Mean transit time of a copper ion across a biased via liner

Result

A singly charged copper ion that starts at the reflecting inner face of a planar liner of thickness L reaches the absorbing outer face after the mean time

τ = (L²/D) f(u),   f(u) = 1/u − [1 − exp(−u)]/u²,   u = qV/(kT).   (1)

Here D is the diffusion coefficient of the ion in the liner, q the elementary charge, V the voltage across the liner, k the Boltzmann constant and T the temperature. The reduced bias u is the work that the field does on the ion during the crossing, in units of kT. At zero bias τ takes the limiting value L²/(2D), so that f(0) = 1/2. For large positive u it approaches L²/(Du). Equation (1) holds for either sign of V under the following premises.

Premises and conventions

1. The liner is a uniform slab, 0 ≤ x ≤ L. The inner face x = 0 touches the copper fill of the via, and the outer face x = L touches the silicon.

2. V is the electrostatic potential of the inner face minus that of the outer face. It is constant in time, and the liner holds no space charge, so the field is E = V/L. A positive V drives the ion outward.

3. The ion is isolated and keeps its charge +q. The force on it is qE; image forces, traps and other ions are not part of the model.

4. The motion is diffusion with drift in a continuum, without memory of the earlier path. T and D are uniform, D does not depend on the field, and the drift velocity is proportional to the field.

5. The inner face reflects the ion. The outer face removes it at its first arrival.

6. At time t = 0 the ion is already inside the liner, at the inner face. The transit time runs from then to the first arrival at the outer face, and so contains no wait for ionisation or entry.

Angle brackets denote an average over the random paths of the ion, and ∫[a,b] denotes an integral from a to b.

Problem 1. The transport equation

Introduce the scaled position ξ = x/L and the scaled time θ = Dt/L². Show that the probability density P(ξ,θ) of the ion and its scaled flux J(ξ,θ) obey

∂P/∂θ = −∂J/∂ξ,   J = uP − ∂P/∂ξ,   J(0,θ) = 0,   P(1,θ) = 0.   (2)

Deduce that the mean transit time is L²/D times a function of u.

Solution. Let p(x,t) dx be the probability of finding the ion between x and x + dx. By premise 4 its flux is the sum of a drift term and a diffusion term,

j = μEp − D ∂p/∂x,

where μ is the mobility. Conservation of probability gives ∂p/∂t = −∂j/∂x.

To fix μ, close both faces for a moment and let the ion come to thermal equilibrium. Its potential energy is qV(1 − x/L), so the Boltzmann distribution is p ∝ exp(ux/L), and ∂p/∂x = (u/L)p. The flux vanishes in equilibrium, which requires μE = Du/L. This gives the Einstein relation and the drift velocity v:

μ = qD/(kT),   v = μE = Du/L.   (3)

Now put P = Lp and J = L²j/D. The flux law becomes J = uP − ∂P/∂ξ, and the conservation law becomes ∂P/∂θ = −∂J/∂ξ. No probability passes through a reflecting face, so J = 0 at ξ = 0. The density vanishes at an absorbing face, so P = 0 at ξ = 1. These are the four statements of (2).

The starting density is a unit point mass at ξ = 0 and contains no parameter. The single parameter left in (2) is u. The mean of the scaled transit time is therefore a function of u, and multiplying it by the time scale L²/D restores the units.

Problem 2. The ion leaves in a finite mean time

Let the ion start at any point ξ₀ with 0 ≤ ξ₀ < 1, and let Θ be the scaled time at which it is absorbed. The survival probability, that is the probability that Θ > θ, is

S(θ) = ∫[0,1] P(ξ,θ) dξ.

Show that S decays at least exponentially for either sign of u, and that

⟨Θ⟩ = ∫[0,∞] S(θ) dθ.   (4)

Solution. Write P = exp(uξ) h(ξ,θ), and let a prime denote ∂/∂ξ. Then J = −exp(uξ) h′, and h vanishes at ξ = 1. Define two non-negative functions of time,

N = ∫[0,1] exp(uξ) h² dξ,   Q = ∫[0,1] exp(uξ) (h′)² dξ.

Differentiate N, use (2) and integrate by parts:

dN/dθ = −2 ∫[0,1] h J′ dξ = 2 ∫[0,1] h′ J dξ = −2Q.

The boundary term hJ drops out because J = 0 at the inner face and h = 0 at the outer face.

Next, h(ξ) is minus the integral of h′ from ξ to 1. Split the integrand into the factors exp(−uη/2) and exp(uη/2) h′(η). The Cauchy–Schwarz inequality then gives

h(ξ)² ≤ Q ∫[ξ,1] exp(−uη) dη.

Multiplying by exp(uξ) and integrating over the liner yields N ≤ CQ, with the finite positive constant

C = ∫[0,1] exp(uξ) { ∫[ξ,1] exp(−uη) dη } dξ.   (5)

Hence dN/dθ ≤ −2N/C. At any time θ₁ > 0 diffusion has spread the point mass into a bounded density, so N(θ₁) is finite, and at later times

N(θ) ≤ N(θ₁) exp[−2(θ − θ₁)/C].

A second use of the Cauchy–Schwarz inequality gives S² ≤ N ∫[0,1] exp(uξ) dξ. Thus S is bounded by a constant times exp(−θ/C). The ion is absorbed with probability 1, even against an opposing field, and all moments of Θ are finite.

For a single path, Θ is the time integral of a quantity that equals 1 while the ion is in the liner and 0 afterwards. The average of that quantity over paths is S(θ), which proves (4).

Problem 3. Where the ion spends its time

Define the residence density

G(ξ;ξ₀) = ∫[0,∞] P(ξ,θ) dθ,

so that G dξ is the mean scaled time spent between ξ and ξ + dξ by an ion that starts at ξ₀. Show that for a start at the inner face

G(ξ;0) = {1 − exp[−u(1 − ξ)]}/u.   (6)

Solution. Integrate the conservation law in (2) over position from 0 to ξ. Since J = 0 at the inner face, the probability of finding the ion on the inner side of ξ decreases at the rate J(ξ,θ).

That probability starts at 1 if ξ > ξ₀ and at 0 if ξ < ξ₀. By Problem 2 it ends at 0 in both cases. The flux integrated over all time is therefore

∫[0,∞] J(ξ,θ) dθ = H(ξ − ξ₀),

where the step function H is 1 for a positive argument and 0 for a negative one. In words, the ion makes one net outward crossing of each plane beyond its starting point, however often it passes back and forth.

Insert J = uP − P′ and carry out the time integral. The partial differential equation is replaced by an ordinary one of first order:

uG − G′ = H(ξ − ξ₀),   G(1;ξ₀) = 0.

Multiplication by −exp(−uξ) turns the left side into the derivative of exp(−uξ) G. Integrating from ξ to 1 and using the condition at the outer face gives

G(ξ;ξ₀) = exp(uξ) ∫[ξ,1] exp(−uη) H(η − ξ₀) dη.   (7)

For ξ₀ = 0 the step function equals 1 throughout the interior. The integral is then [exp(−uξ) − exp(−u)]/u, and (6) follows.

As u → 0, equation (6) becomes the straight line G = 1 − ξ. For large positive u it has a plateau of height 1/u and falls to zero in a layer next to the outer face. The deficit below the plateau decays inward as exp[−(L − x)/ℓ], with the length

ℓ = L/u = D/v = kT/(qE).   (8)

Problem 4. The mean transit time

Show that the mean scaled time to absorption from the starting point ξ₀ is

m(ξ₀) = (1 − ξ₀)/u − [exp(−uξ₀) − exp(−u)]/u²,   (9)

and obtain (1).

Solution. In (4), write S as the integral of P over position. Since P is non-negative, the integrals over time and position may be exchanged:

m(ξ₀) = ∫[0,1] G(ξ;ξ₀) dξ.

With (7) this is a double integral of exp[−u(η − ξ)] over the region in which η exceeds both ξ and ξ₀. At fixed η, the variable ξ runs from 0 to η, and

∫[0,η] exp[−u(η − ξ)] dξ = [1 − exp(−uη)]/u.

The remaining variable η runs from ξ₀ to 1, so

m(ξ₀) = (1/u) ∫[ξ₀,1] [1 − exp(−uη)] dη.

The first term of the integrand gives (1 − ξ₀)/u, and the second gives −[exp(−uξ₀) − exp(−u)]/u². Their sum is (9).

By premise 6 the ion starts at ξ₀ = 0, where

m(0) = 1/u − [1 − exp(−u)]/u² = f(u).

Multiplication by L²/D gives (1). No step has used the sign of u.

The constant C in (5) is the integral of G(ξ;0) over the liner, so C = f(u). The bound of Problem 2 therefore states that the probability of finding the ion still in the liner at time t is at most a constant times exp(−t/τ).

Problem 5. Weak, strong and reverse bias

Show that

f(u) = ∫[0,1] (1 − y) exp(−uy) dy,   (10)

so that τ decreases steadily as V increases. Establish the limiting forms

τ₀ = L²/(2D)   for u → 0,
τ_d = L²/(Du) = L/v   for u → +∞,
τ_r = (L²/D) exp(|u|)/u²   for u → −∞,

each in the sense that its ratio to τ tends to 1. Find the bias that halves the zero-bias time.

Solution. Put ξ₀ = 0 and y = η − ξ in (7). Then G(ξ;0) is the integral of exp(−uy) from y = 0 to y = 1 − ξ. In the further integral over ξ, a given y occurs for ξ between 0 and 1 − y, which supplies the weight 1 − y in (10). The integrand is positive and decreases with u at each interior y. Hence f is positive and strictly decreasing.

Weak bias. Expand the exponential in (10). The integral of (1 − y)yⁿ is 1/[(n + 1)(n + 2)], so the term of order n is (−u)ⁿ/(n + 2)!, and

f(u) = 1/2 − u/6 + u²/24 − …

The leading term gives τ₀. For z ≥ 0 the function exp(−z) lies between 1 − z and 1 − z + z²/2. For u ≥ 0 it follows that f lies between 1/2 − u/6 and 1/2 − u/6 + u²/24. To first order a forward bias shortens the transit by the fraction u/3.

Strong forward bias. Multiplying (1) by u gives

τ/τ_d = 1 − [1 − exp(−u)]/u.   (11)

For u > 0 the subtracted term lies between 0 and 1/u. The mean transit time is thus shorter than the drift time τ_d by a fraction less than 1/u, and the ratio tends to 1. With (8), equation (11) reads

τ = {L − ℓ[1 − exp(−L/ℓ)]}/v.   (12)

The plateau of (6), continued across the whole liner, would give L/v. The term subtracted in (12) is the residence time missing from the layer at the absorbing face.

Reverse bias. For u = −w with w > 0, equation (1) becomes

f(−w) = [exp(w) − 1 − w]/w².

Since (1 + w) exp(−w) tends to zero, the ratio τ/τ_r tends to 1. The factor exp(w) is the inverse Boltzmann factor of the energy q|V| that the ion has to gain to reach the outer face.

Halving. The condition f(u) = 1/4 rearranges to (u − 2)² = 4 exp(−u). Because f(2) = [1 + exp(−2)]/4 exceeds 1/4 and f decreases, the required root lies above 2. It therefore satisfies u − 2 = 2 exp(−u/2). With z = (u − 2)/2 this is z exp(z) = exp(−1), which is solved by the principal branch W of the Lambert function:

u_h = 2 + 2W(exp(−1)) = 2.56.   (13)

The voltage that halves the zero-bias time is u_h kT/q, whatever the values of L and D.

The plot below shows the mean transit time (1), in units of L²/D, against |u| for both signs of the bias, together with the three limiting forms. Both branches stay close to τ₀ while |u| is well below 1. At larger |u| the forward branch falls to half of τ₀ at u_h = 2.56 and approaches τ_d from below, whereas the reverse branch rises steeply and merges with τ_r.

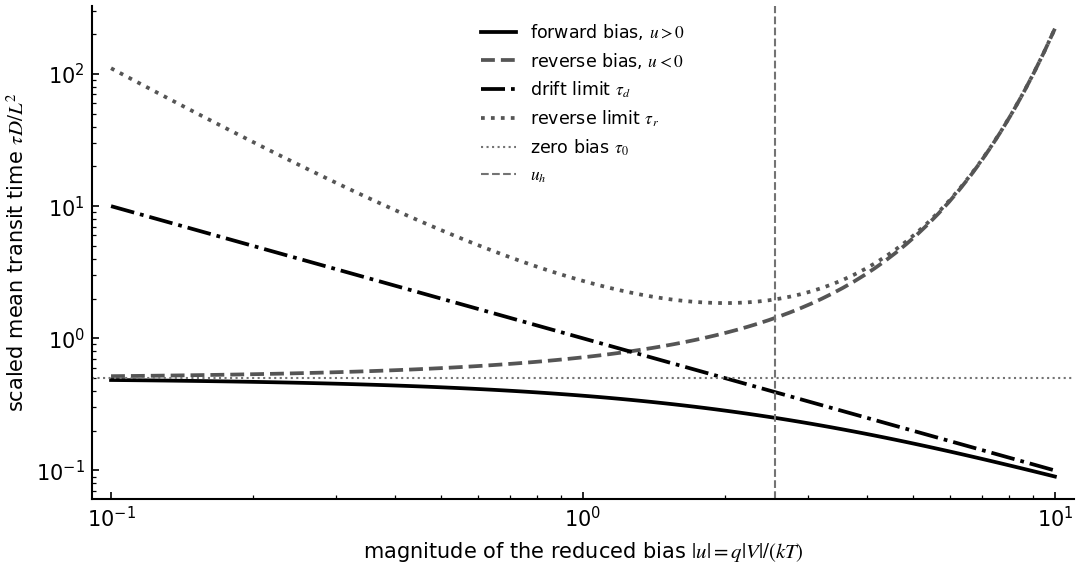

Problem 6. The spread of transit times

Show that the standard deviation σ of the transit time is given by

σ² = (L²/D)² [2u − 5 + 4(u + 1) exp(−u) + exp(−2u)]/u⁴.   (14)

Find σ/τ at zero bias and at strong forward bias.

Solution. For a single path, Θ² = 2 ∫[0,Θ] (Θ − θ) dθ, where Θ − θ is the time that remains at the instant θ. By premise 4 an ion found at ξ has the mean remaining time m(ξ), whatever its earlier path. Averaging over paths therefore gives twice the integral of P(ξ,θ) m(ξ) over position and time. The time integral of P is G, so

⟨Θ²⟩ = 2 ∫[0,1] G(ξ;0) m(ξ) dξ.

Put z = 1 − ξ and a = exp(−u). Equations (6) and (9) become

uG = 1 − exp(−uz),   u²m = uz + a − a exp(uz),

and their product is

u³Gm = uz + 2a − a exp(uz) − uz exp(−uz) − a exp(−uz).

The five terms integrate over 0 ≤ z ≤ 1 to u/2, 2a, −(1 − a)/u, −(1 − a − ua)/u and −a(1 − a)/u. Adding them and multiplying by 2/u³ gives

⟨Θ²⟩ = (u² − 4 + 6ua + 2a + 2a²)/u⁴.

The square of the mean is

f² = (u − 1 + a)²/u⁴ = (u² − 2u + 1 + 2ua − 2a + a²)/u⁴.

The difference is (2u − 5 + 4ua + 4a + a²)/u⁴, and multiplication by (L²/D)² gives (14).

At zero bias G = 1 − ξ and m = (1 − ξ²)/2. Then ⟨Θ²⟩ = 5/12, the scaled variance is 5/12 − 1/4 = 1/6, and σ/τ = √(2/3).

For large positive u the scaled variance approaches 2/u³ while the mean approaches 1/u, so σ/τ approaches √(2/u). A strong forward bias thus concentrates the transit times about their mean.

Problem 7. Dependence on voltage, temperature and thickness

Take as a further premise the Arrhenius law D = D₀ exp[−Eₐ/(kT)], with constant D₀ and Eₐ. Define the voltage exponent γ = −∂ ln τ/∂ ln|V| at fixed T and L, and the apparent activation energy E_app = ∂ ln τ/∂β at fixed V and L, where β = 1/(kT). Show that

γ = 2 − u[1 − exp(−u)]/[u − 1 + exp(−u)],   E_app = Eₐ − γkT,   (15)

and that 0 < γ < 1 under forward bias. Find how τ scales with L.

Solution. Write (1) as

ln τ = ln(L²/D₀) + βEₐ + ln[u − 1 + exp(−u)] − 2 ln|u|.

The voltage enters through u, which is proportional to V. Applying −u ∂/∂u to the last two terms gives the expression for γ.

The reduced bias u = qVβ is proportional to β as well. The last two terms therefore contribute −γ/β to the derivative with respect to β, and the term βEₐ contributes Eₐ. This proves the second part of (15).

For u > 0 the exponent γ is positive because f decreases. By (11), the product uf equals 1 − ∫[0,1] exp(−uy) dy, which increases with u. Its logarithmic derivative with respect to ln u is 1 − γ, so γ < 1. Under forward bias E_app consequently lies between Eₐ − kT and Eₐ.

In the limits, (15) gives γ → 0 as u → 0 and γ → 1 as u → +∞. For large negative u, γ approaches 2 − |u|, so E_app approaches Eₐ + q|V| − 2kT.

At fixed V and T the reduced bias does not contain L, and τ is proportional to L². At fixed field and temperature, v and ℓ are constant instead. Equation (12) then shows that τ approaches the linear function (L − ℓ)/v as L/ℓ grows. Doubling the thickness multiplies τ by 4 at fixed voltage and by 4f(2u)/f(u) at fixed field.

Problem 8. A model silicon nitride liner

A planar liner of thickness L = 100 nm is held at V = 3 V and T = 550 K. It represents a silicon nitride liner by premises 1 to 6 and the Arrhenius law, with the assumed parameters D₀ = 0.001 cm²/s and Eₐ = 1.4 eV. Results that depend on these two parameters belong to the model and are not properties of silicon nitride.

(a) Find the reduced bias, the diffusion coefficient and the drift velocity.
(b) Find the mean transit time and compare it with the zero-bias time and the drift time.
(c) Find the spread of the transit times.
(d) Tabulate the dependence on voltage.
(e) Find the effect of cooling to 400 K and of doubling the thickness.

Solution. (a) The thermal voltage is kT/q = 47.4 mV, so

u = qV/(kT) = 63.3.

The field is E = 0.300 MV/cm. By (8) the layer at the absorbing face has the width ℓ = 1.58 nm. The assumed Arrhenius law gives D = 1.48 × 10⁻¹⁶ cm²/s. From (3) the mobility is μ = 3.13 × 10⁻¹⁵ cm²/(V s) and the drift velocity is v = 0.00939 nm/s.

(b) The time scale is L²/D = 6.74 × 10⁵ s, and f(u) = 0.0155. Equation (1) gives

τ = 1.05 × 10⁴ s.

Without bias the mean time would be τ₀ = 3.37 × 10⁵ s, so the bias shortens the transit by the factor 1/(2f) = 32.2. The drift time is τ_d = 1.06 × 10⁴ s. By (11), τ falls short of it by 1.58 percent of τ_d.

(c) Equation (14) gives σ = 1850 s, or σ/τ = 0.177. By Chebyshev's inequality, the probability of a departure from the mean by 3σ or more is at most 1/9. With a probability of at least 8/9 the ion therefore arrives between 4910 s and 1.60 × 10⁴ s.

(d) Equations (1) and (14) give the following values at 550 K.

V (V) | u | τ (s) | τ/τ₀ | σ/τ
−0.3 | −6.33 | 9.31 × 10⁶ | 27.6 | 0.994
0 | 0 | 3.37 × 10⁵ | 1 | 0.816
0.3 | 6.33 | 8.97 × 10⁴ | 0.266 | 0.521
1 | 21.1 | 3.04 × 10⁴ | 0.0903 | 0.303
3 | 63.3 | 1.05 × 10⁴ | 0.0311 | 0.177

Both the mean time and the relative spread decrease down the table. By (13), a forward bias of 0.121 V halves the zero-bias time.

(e) At the operating point, (15) gives γ = 0.984 and E_app = 1.35 eV, which is less than the assumed Eₐ by 46.6 meV. At 400 K and the same voltage, the reduced bias rises to 87.0 and the diffusion coefficient falls to 2.29 × 10⁻²¹ cm²/s. The mean transit time becomes 4.95 × 10⁸ s, longer by the factor 4.72 × 10⁴.

At 550 K, doubling the thickness at fixed voltage gives 4.19 × 10⁴ s. Doubling it at fixed field multiplies τ by 2.02 and gives 2.11 × 10⁴ s.

The diffusion coefficient cancels from the ratios τ/τ₀, τ/τ_d and σ/τ, so these do not depend on the assumed parameters. Under premises 1 to 6, a bias of 3 V at 550 K makes the mean transit 32.2 times shorter than at zero bias. With the assumed D₀ and Eₐ, the ion crosses the 100 nm model liner in a mean time of 1.05 × 10⁴ s.